## Zero-temperature-coefficient gate bias in saturation

Heating a field-effect transistor changes its saturation current through the channel mobility and through the threshold voltage. When the two changes have opposite signs, one gate bias makes them cancel. This section derives that bias for a square-law device, establishes when it exists, and follows the current over a finite temperature range.

### Premises and conventions

The device is an n-channel junction field-effect transistor (JFET). All voltages are measured from its source terminal: $V_G$ is the gate voltage and $V_D$ the drain voltage. The drain current $I$ is positive when it enters the drain. The channel has one uniform absolute temperature $T$, and the gate draws no current. The threshold voltage $V_T$ is the gate voltage at which the fitted current reaches zero. The difference

$$u = V_G - V_T \tag{1}$$

is called the overdrive. Four premises define the model.

1. The device conducts in saturation, $V_D \ge u > 0$, and obeys
$$I = K\mu\,u^2, \tag{2}$$
where $K>0$ does not depend on temperature or on the terminal voltages.
2. The mobility follows a power law about a design temperature $T_0$,
$$\mu(T) = \mu_0\left(\frac{T}{T_0}\right)^{-n}. \tag{3}$$
3. The threshold is linear in temperature,
$$V_T(T) = V_{T0} - b\,(T-T_0). \tag{4}$$
4. The constants $n$ and $b$ are real. A positive $n$ means that mobility falls on heating, and a positive $b$ means that the threshold falls on heating.

The parameters follow from isothermal fits. By (2), $\sqrt I = \sqrt{K\mu}\,(V_G-V_T)$ is a straight line in $V_G$. Its slope gives $\sqrt{K\mu}$ and its intercept on the voltage axis gives $V_T$. Lines taken at several temperatures then give $n$ and $b$.

A gate voltage is a zero-temperature-coefficient (ZTC) bias at temperature $T$ if

$$\left(\frac{\partial I}{\partial T}\right)_{V_G} = 0 \quad\text{with } u>0 .$$

The requirement $u>0$ removes the threshold itself, where the current is zero.

### The local condition

Hold $V_G$ fixed and differentiate the two temperature-dependent factors of (2). From (3),

$$\frac{d\mu}{dT} = -\frac{n}{T}\,\mu ,$$

and from (1) and (4),

$$\left(\frac{\partial u}{\partial T}\right)_{V_G} = -\frac{dV_T}{dT} = +b .$$

The sign in the second line matters: a falling threshold raises the overdrive. The product rule gives

$$\left(\frac{\partial I}{\partial T}\right)_{V_G}
= K\frac{d\mu}{dT}u^2 + 2bK\mu u
= K\mu u\left(2b-\frac{n u}{T}\right). \tag{5}$$

Division by $I=K\mu u^2$, which is positive, gives the relative temperature coefficient

$$\alpha \equiv \frac1I\left(\frac{\partial I}{\partial T}\right)_{V_G} = \frac{2b}{u}-\frac{n}{T}. \tag{6}$$

The mobility contributes $-n/T$ at every bias. The threshold contributes $2b/u$, which grows as the overdrive shrinks; its factor of two is the exponent of the square law. For $n>0$ and $b>0$, setting $\alpha=0$ yields

$$\boxed{\,u_Z = V_{GZ}-V_T(T) = \frac{2bT}{n}\,} \tag{7}$$

and therefore $V_{GZ}=V_T(T)+2bT/n$. Operation in saturation at this bias requires $V_D\ge 2bT/n$.

The derivation of (7) used (3) and (4) through their first derivatives at one temperature. The result therefore also holds for other differentiable laws $\mu(T)$ and $V_T(T)$, if $n$ and $b$ are read as the local slopes

$$n=-\frac{d\ln\mu}{d\ln T},\qquad b=-\frac{dV_T}{dT}.$$

The same condition governs a stage in which the current is held fixed and the gate voltage adjusts. Solving (2) for the gate voltage gives

$$V_G = V_T(T)+\sqrt{\frac{I}{K\mu(T)}} .$$

The square root is $u$, and it varies as $T^{n/2}$ at constant $I$. Hence

$$\left(\frac{\partial V_G}{\partial T}\right)_I = -b+\frac n2\,\frac uT, \tag{8}$$

which vanishes at $u=2bT/n$.

### Existence and the sign of the drift

The signs of $n$ and $b$ in (6) decide whether a solution with $u>0$ exists.

- **$n>0$, $b>0$.** Equation (7) gives one positive overdrive. Using $n/T=2b/u_Z$, the coefficient becomes
$$\alpha = 2b\left(\frac1u-\frac1{u_Z}\right). \tag{9}$$
The current rises on heating for $u<u_Z$ and falls on heating for $u>u_Z$.
- **$n\le 0$, $b>0$.** Both terms of (6) are non-negative and $2b/u$ is positive. Thus $\alpha>0$ for every $u>0$. No ZTC bias exists above threshold when mobility rises with temperature while the threshold falls.
- **$n>0$, $b\le0$.** Here $\alpha\le -n/T<0$, and again no ZTC bias exists.
- **$n<0$, $b<0$.** The quotient $2bT/n$ is positive, so (7) gives one bias. The signs of the drift on its two sides are reversed, because $b$ in (9) is negative.
- **One constant zero, the other negative.** One term of (6) vanishes and the other does not, so no ZTC bias exists.
- **$n=b=0$.** The current does not depend on temperature at any bias.

The remainder of the section takes $n>0$ and $b>0$.

### Current, transconductance and bias error

Inserting (7) into (2) gives the current at the ZTC bias,

$$I_Z = K\mu\left(\frac{2bT}{n}\right)^2. \tag{10}$$

The transconductance is $g_m=(\partial I/\partial V_G)_T=2I/u$. At the ZTC bias it becomes

$$g_{mZ} = \frac{2I_Z}{u_Z}=\frac{nI_Z}{bT}. \tag{11}$$

The constants $n$ and $b$ thus fix the ratio $g_m/I$ at a given temperature. The factor $K$ scales the current and the transconductance at the ZTC bias together and leaves $u_Z$ unchanged.

Suppose that the gate voltage misses its target by $\delta$, so that $u=u_Z+\delta>0$. Equation (9) gives

$$\alpha=-\frac{2b\,\delta}{u_Z\,(u_Z+\delta)} . \tag{12}$$

To first order in $\delta$, the denominator is $u_Z^2=(2bT/n)^2$, and

$$\alpha = -\frac{n^2}{2bT^2}\,\delta + O(\delta^2). \tag{13}$$

A gate voltage set too high therefore produces a negative temperature coefficient, and one set too low produces a positive coefficient.

### A fixed bias over a finite temperature range

Let the gate voltage be fixed, and let $u_0$ be the overdrive at $T_0$. By (4), the overdrive at temperature $T$ is $u_0+b(T-T_0)$. As long as this quantity is positive and saturation is maintained, (2) and (3) give

$$\frac{I(T)}{I(T_0)}=\left(\frac{T}{T_0}\right)^{-n}\left[1+\frac{b(T-T_0)}{u_0}\right]^2. \tag{14}$$

Now choose the ZTC bias for $T_0$, namely $u_0=2bT_0/n$, and write $\tau=T/T_0$. The threshold slope cancels:

$$r(\tau)\equiv\frac{I(T)}{I_Z}=\tau^{-n}s^2,\qquad s=1+\frac n2(\tau-1). \tag{15}$$

Here $I_Z$ is evaluated at $T_0$. The relative current depends on $n$ and $\tau$ alone. To locate its stationary points, take the logarithm and use $ds/d\tau=n/2$:

$$\frac{d\ln r}{d\tau}=-\frac n\tau+\frac ns=\frac{n(\tau-s)}{\tau s}.$$

Since $\tau-s=(\tau-1)(1-n/2)$,

$$\frac{d\ln r}{d\tau}=\frac{n(2-n)}{2}\,\frac{\tau-1}{\tau s}. \tag{16}$$

With $\tau>0$ and $s>0$, the sign of (16) is that of $(2-n)(\tau-1)$. Three cases follow.

- For $0<n<2$, the current has its minimum at $T_0$ and rises toward both sides.
- For $n>2$, the current has its maximum at $T_0$ and falls toward both sides.
- For $n=2$, the derivative vanishes throughout, and the current is constant over the whole range in which the premises hold.

At $\tau=1$, where $r=s=1$ and $dr/d\tau=0$, differentiation of (16) gives the curvature

$$\left.\frac{d^2r}{d\tau^2}\right|_{\tau=1}=\frac{n(2-n)}{2}, \tag{17}$$

so that

$$\frac{I(T)}{I_Z}=1+\frac{n(2-n)}{4}\left(\frac{T-T_0}{T_0}\right)^2+O\!\left[\left(\frac{T-T_0}{T_0}\right)^3\right]. \tag{18}$$

The dependence of the bias on the design temperature expresses the same fact. Combining (4) with (7) gives

$$V_{GZ}(T)=V_{T0}+bT_0+\left(\frac2n-1\right)bT .$$

Its slope is $b(2-n)/n$. For $n\ne2$, each temperature has its own ZTC bias; for $n=2$, one gate voltage serves all temperatures.

### The crossing of two fitted isotherms

Two isothermal fits at temperatures $T_1<T_2$ provide a finite-difference version of the condition. Let $V_\times$ be the gate voltage above both thresholds at which the two currents are equal, and let $u_1$ and $u_2$ be the overdrives there. Equality of the square roots of the currents requires

$$T_1^{-n/2}u_1=T_2^{-n/2}u_2 .$$

The common gate voltage requires $u_2=u_1+b(T_2-T_1)$. Eliminating $u_2$ gives

$$u_1=\frac{b(T_2-T_1)}{(T_2/T_1)^{n/2}-1},\qquad V_\times=V_T(T_1)+u_1. \tag{19}$$

Both numerator and denominator are positive, so the crossing lies above threshold. To recover the local result, set $T_2=T_1(1+\varepsilon)$ and let $\varepsilon\to0$. Since $(1+\varepsilon)^{n/2}-1=n\varepsilon/2+O(\varepsilon^2)$,

$$u_1=\frac{bT_1\varepsilon}{(1+\varepsilon)^{n/2}-1}\longrightarrow\frac{2bT_1}{n}.$$

The ZTC bias is thus the limiting crossing point of neighbouring isotherms. For a finite interval, $V_\times$ equalizes the currents at the two end temperatures, whereas $V_{GZ}$ makes the current stationary at one temperature.

### A self-biased stage

A resistor $R$ can supply the gate bias of a JFET with negative threshold. Connect it between the source and a reference node, and connect the gate to that node. The drain current flows through $R$ and raises the source above the gate, so

$$V_G=-IR. \tag{20}$$

Let $R>0$ be independent of temperature. With $\beta(T)=K\mu(T)$, equations (1), (2) and (20) give

$$\beta R\,u^2+u+V_T=0 .$$

For $V_T<0$, the product of the two roots, $V_T/(\beta R)$, is negative. Hence there is one positive overdrive,

$$u=\frac{-1+\sqrt{1-4R\beta V_T}}{2R\beta}. \tag{21}$$

To place the stage at the ZTC bias for $T_0$, equation (20) requires

$$R=-\frac{V_{GZ}}{I_Z}, \tag{22}$$

which is positive if $V_{GZ}<0$.

The resistor leaves the stationary point in place. Write the device law as $I=F(T,V_G)$ and differentiate along the operating line (20):

$$\frac{dI}{dT}=\frac{\partial F}{\partial T}-g_mR\,\frac{dI}{dT}
\quad\Longrightarrow\quad
\frac{dI}{dT}=\frac{1}{1+g_mR}\,\frac{\partial F}{\partial T}. \tag{23}$$

The right side vanishes at the ZTC bias. For the curvature, differentiate once more. At $T_0$ the derivative $dV_G/dT=-R\,dI/dT$ is zero, so the terms containing it drop out, and

$$\frac{d^2I}{dT^2}=\frac{\partial^2F}{\partial T^2}-g_{mZ}R\,\frac{d^2I}{dT^2}.$$

With (17), this becomes

$$\left.\frac{d^2I}{dT^2}\right|_{T_0}=\frac{I_Z}{T_0^2}\,\frac{n(2-n)}{2\,(1+g_{mZ}R)}. \tag{24}$$

The feedback divides the curvature found at fixed gate voltage by $1+g_{mZ}R$.

### Numerical illustration: a SiC JFET bias stage

Consider a model SiC JFET whose square-law description is centred on $T_0=$ 600 K. Its assumed parameters are a mobility exponent $n=$ 1.5, a threshold slope $b=$ 2 mV/K, a threshold $V_{T0}=$ −4 V, and a gain factor $K\mu_0=$ 0.5 mA/V$^2$. The drain–source voltage is held at an assumed 10 V. The numbers below are results of this model.

Equation (7) gives the overdrive

$$u_Z=\frac{2bT_0}{n},$$

which equals 1.60 V. The gate bias is therefore $V_{GZ}=V_{T0}+u_Z=$ −2.40 V. It is negative, so the p-type gate is reverse biased with respect to the source. Equations (10) and (11) give $I_Z=$ 1.28 mA and $g_{mZ}=$ 1.60 mA/V.

The table applies (14) to this bias and to two gate voltages displaced from it by 0.5 V. The last two columns give the current change relative to the value at $T_0$, with the gate voltage held fixed.

| $V_G$ (V) | $u_0$ (V) | $I(T_0)$ (mA) | Change at 550 K (%) | Change at 650 K (%) |
|---|---|---|---|---|
| −2.90 | 1.10 | 0.605 | −5.8 | 5.5 |
| −2.40 | 1.60 | 1.28 | 0.14 | 0.12 |
| −1.90 | 2.10 | 2.21 | 3.3 | −2.7 |

In the first row the current rises with temperature, and in the last row it falls, as (9) requires. In the middle row it increases slightly toward both end temperatures, because by (16) $T_0$ is a minimum for this $n$. The drain–source voltage exceeds the overdrive in every entry, so the saturation premise is satisfied.

The isotherms at the two end temperatures cross, according to (19), at $V_\times=$ −2.4016 V. This lies 1.6 mV below $V_{GZ}$.

The drain current $I$ is plotted against the gate voltage at 400 K, 600 K and 800 K, a wider temperature span than in the table, with $n=$ 1.5, $b=$ 2 mV/K, $V_{T0}=$ −4 V, $K\mu_0=$ 0.5 mA/V$^2$ and the drain–source voltage at 10 V. The three isotherms cross close to the marked bias $V_{GZ}$ for $T_0$. Well to the left of it the hottest channel carries the largest current, and well to the right the coldest one does.

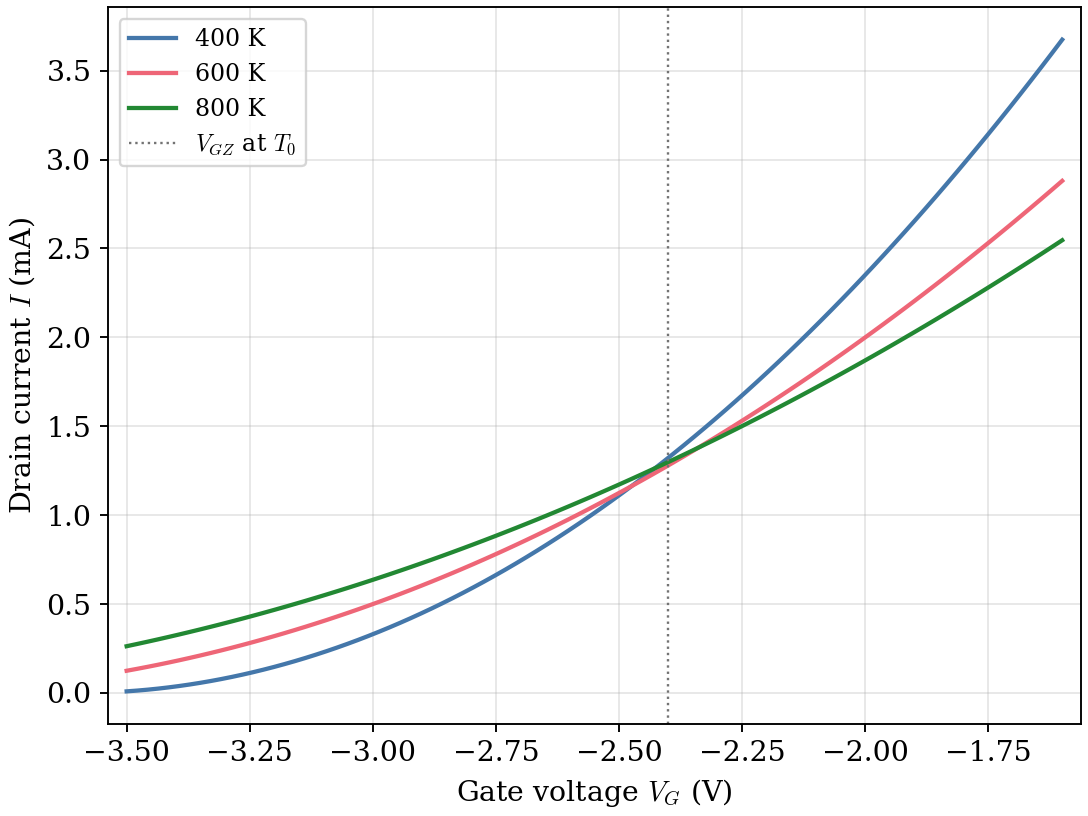

For the self-biased version, (22) gives $R=$ 1875 Ω, and the curvature is divided by $1+g_{mZ}R=$ 4. Evaluating (21) at the end temperatures and inserting the result into (2) gives current changes of 0.034 % at 550 K and 0.031 % at 650 K. Both are smaller than the corresponding changes at fixed gate voltage. The design bias of this model stage is thus $V_G=$ −2.40 V at a drain current of 1.28 mA.